\section*{Electrostatic size law of curvature for clusters and nanocrystals}

\subsection*{Statement}

A sphere of radius $R$ and uniform relative permittivity $\kappa$ stands in vacuum. Its nuclei are fixed, so $\kappa$ is the electronic permittivity. Let $x$ be the number of electrons added to the neutral sphere, with $x<0$ for removal. The added charge $q=-ex$ is free charge spread uniformly through the volume, and its classical field energy $U$ is taken as the whole quadratic part of the total energy $E(x)$. SI units are used. The curvature $C=\mathrm{d}^2U/\mathrm{d}x^2$ is then
\begin{equation}
C=\frac{e^2}{4\pi\varepsilon_0R}\left(1+\frac{1}{5\kappa}\right).
\label{eq:law}
\end{equation}
In Hartree atomic units the prefactor is $1/R$. At fixed $\kappa$ the curvature falls as the volume to the power $-1/3$.

Let an approximate density functional without a derivative discontinuity give the neutral sphere the frontier eigenvalues $\epsilon_H$ (highest occupied) and $\epsilon_L$ (lowest unoccupied). The ionisation energy $I=E(-1)-E(0)$ and the electron affinity $A=E(0)-E(1)$ obey
\begin{equation}
I=-\epsilon_H+\frac{C}{2},\qquad
A=-\epsilon_L-\frac{C}{2},\qquad
I-A=\epsilon_L-\epsilon_H+C.
\label{eq:ia}
\end{equation}
A classical metal sphere has $\kappa\to\infty$ and $\epsilon_H=\epsilon_L=-W$, where $W$ is the work function. Hence
\begin{equation}
I=W+\frac{e^2}{8\pi\varepsilon_0R},\qquad
A=W-\frac{e^2}{8\pi\varepsilon_0R},\qquad
I-A=\frac{e^2}{4\pi\varepsilon_0R},
\label{eq:metal}
\end{equation}
while the Kohn--Sham gap is zero.

\subsection*{A wrong attempt}

\textbf{This derivation is wrong, and so is its result.} It argues that the sphere screens its charge by the factor $\kappa$, so that the field energy is the vacuum value divided by $\kappa$. With the radial displacement $D(r)$ of the free charge it writes
\begin{equation}
U_{\mathrm{wrong}}=\int_0^R\frac{D^2}{2\varepsilon_0\kappa}\,4\pi r^2\,\mathrm{d}r
+\int_R^\infty\frac{D^2}{2\varepsilon_0\kappa}\,4\pi r^2\,\mathrm{d}r
=\frac{q^2}{8\pi\varepsilon_0R}\,\frac{6}{5\kappa}
\label{eq:wrong}
\end{equation}
and obtains
\begin{equation}
C_{\mathrm{wrong}}=\frac{e^2}{4\pi\varepsilon_0R}\,\frac{6}{5\kappa}.
\label{eq:cwrong}
\end{equation}
For a metal, $\kappa\to\infty$ makes this curvature vanish. The attempt concludes that a gold sphere of any radius has $I=A=W$.

\subsection*{The symptom}

Polarisation puts the bound charge $-q(1-1/\kappa)$ into the volume and $+q(1-1/\kappa)$ onto the surface. The two cancel in total. By Gauss's law the field outside is therefore $q/(4\pi\varepsilon_0r^2)$ for every $\kappa$, and its energy is $q^2/(8\pi\varepsilon_0R)$. The interior energy cannot be negative, so this value is a lower bound on $U$. Equation (\ref{eq:wrong}) falls below the bound as soon as $\kappa>6/5$, and it reaches zero in the metal limit.

Two other checks miss the fault. At $\kappa=1$ equations (\ref{eq:law}) and (\ref{eq:cwrong}) agree, and at fixed $\kappa$ both scale as $1/R$.

The plot below shows both curvatures against $\kappa$ in units of $e^2/(4\pi\varepsilon_0R)$, which makes the curves the same for every radius. They start together at $\kappa=1$, but the wrong one crosses the lower bound set by the outside field at $\kappa=6/5$ and falls towards zero, while the correct one approaches the bound from above.

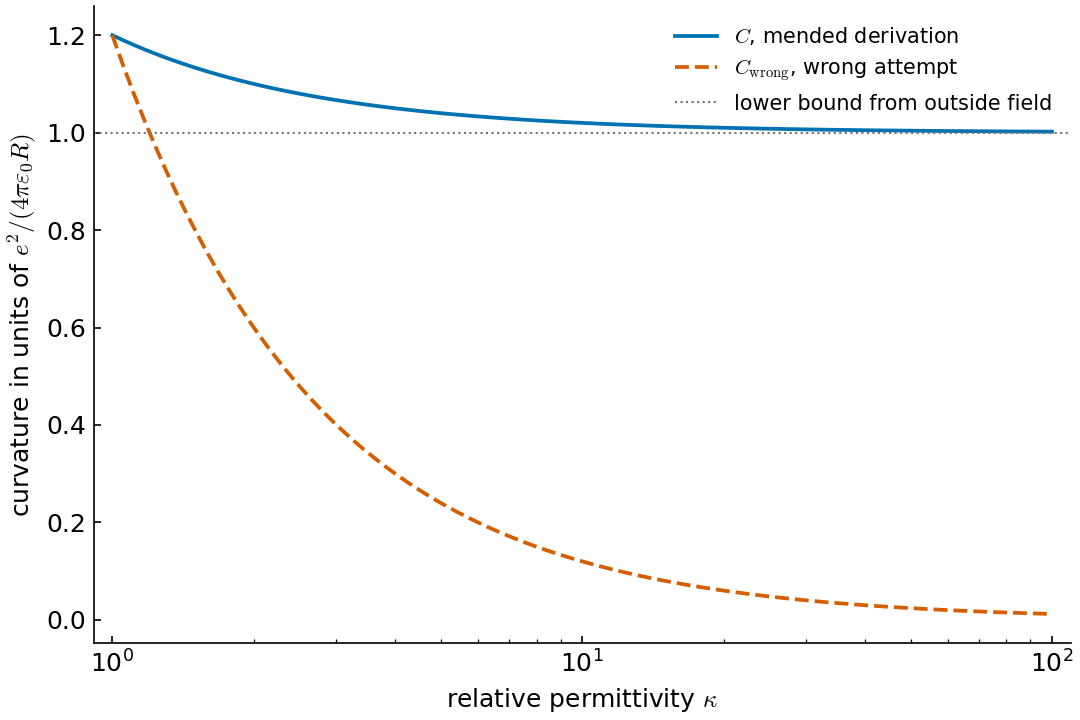

\subsection*{The faulty line}

The fault is the second integral in (\ref{eq:wrong}). Its region, $r>R$, is vacuum, so the energy density there is $D^2/(2\varepsilon_0)$. The permittivity $\kappa$ belongs in the first integral alone.

\subsection*{Mended derivation}

\paragraph{Field energy.} Gauss's law for the free charge gives
\begin{equation}
D(r)=\frac{qr}{4\pi R^3}\quad(r<R),\qquad
D(r)=\frac{q}{4\pi r^2}\quad(r>R).
\label{eq:d}
\end{equation}
With the local permittivity in each region,
\begin{equation}
U_{\mathrm{in}}=\frac{q^2}{8\pi\varepsilon_0\kappa R^6}\int_0^Rr^4\,\mathrm{d}r
=\frac{q^2}{40\pi\varepsilon_0\kappa R},
\label{eq:uin}
\end{equation}
\begin{equation}
U_{\mathrm{out}}=\frac{q^2}{8\pi\varepsilon_0}\int_R^\infty\frac{\mathrm{d}r}{r^2}
=\frac{q^2}{8\pi\varepsilon_0R}.
\label{eq:uout}
\end{equation}
Setting $q=-ex$ in the sum and differentiating twice with respect to $x$ gives (\ref{eq:law}). Since the volume is $V=4\pi R^3/3$, $1/R$ is proportional to $V^{-1/3}$, and the size law follows.

\paragraph{Check through the potential.} Integrating the field inwards from infinity gives, inside the sphere,
\begin{equation}
\phi(r)=\frac{q}{4\pi\varepsilon_0}\left(\frac{1}{R}+\frac{R^2-r^2}{2\kappa R^3}\right).
\label{eq:phi}
\end{equation}
The free charge density is $\rho=3q/(4\pi R^3)$, and
\begin{equation}
\frac12\int_0^R\rho\,\phi\,4\pi r^2\,\mathrm{d}r
=\frac{q^2}{8\pi\varepsilon_0R}\left(1+\frac{1}{5\kappa}\right),
\label{eq:rhophi}
\end{equation}
which equals $U_{\mathrm{in}}+U_{\mathrm{out}}$.

\paragraph{Ionisation energy and affinity.} By Janak's theorem the one-sided slopes of $E$ at $x=0$ are the frontier eigenvalues. With the quadratic term above,
\begin{equation}
E(x)=E(0)+\frac{C}{2}x^2+
\begin{cases}
\epsilon_Hx, & -1\le x\le0,\\
\epsilon_Lx, & 0\le x\le1.
\end{cases}
\label{eq:e}
\end{equation}
Evaluation at $x=\pm1$ gives (\ref{eq:ia}). The metal values of $\kappa$, $\epsilon_H$ and $\epsilon_L$ then give (\ref{eq:metal}).

\paragraph{Delocalisation error.} Between $x=0$ and $x=1$ the curve departs from its chord by
\begin{equation}
E(x)-\bigl[(1-x)E(0)+xE(1)\bigr]=-\frac{C}{2}\,x(1-x),
\label{eq:chord}
\end{equation}
which is $-C/8$ at $x=1/2$. The exact ground-state energy at zero temperature follows the chord when the energies at integer $x$ are convex. If the exact functional has the metal energies (\ref{eq:metal}) at the integers, its slope jumps from $-I$ to $-A$ at $x=0$, that is, by $C$. If its Kohn--Sham gap is also zero, the whole jump is the derivative discontinuity of the exchange-correlation energy. The smooth functional spreads the same change of slope over the curve, and its eigenvalues show no gap.

\paragraph{Large spheres.} As $R\to\infty$ the curvature vanishes. If the frontier eigenvalues converge, (\ref{eq:ia}) shows that $I-A$ tends to the eigenvalue gap of the approximate functional. A straight energy curve in this limit therefore does not restore a missing derivative discontinuity.

\subsection*{Size of the error for a gold nanoparticle}

Subtracting (\ref{eq:cwrong}) from (\ref{eq:law}) gives
\begin{equation}
C-C_{\mathrm{wrong}}=\frac{e^2}{4\pi\varepsilon_0R}\left(1-\frac1\kappa\right).
\label{eq:error}
\end{equation}
Take an isolated gold sphere of radius 2~nm as a classical metal, and assign to its whole surface the compiled work function of the (111) face, 5.33~eV (Patra 2017). The two derivations give:

\begin{center}
\begin{tabular}{lccc}
 & $I$ (eV) & $A$ (eV) & $I-A$ (eV)\\
\hline
Wrong attempt & 5.33 & 5.33 & 0\\
Mended derivation & 5.69 & 4.97 & 0.72
\end{tabular}
\end{center}

The slip makes $I$ too small and $A$ too large by 0.36~eV each. It removes the entire difference $I-A$ of 0.72~eV. It also hides the delocalisation error at half an added electron, where the smooth curve lies 90~meV below its chord.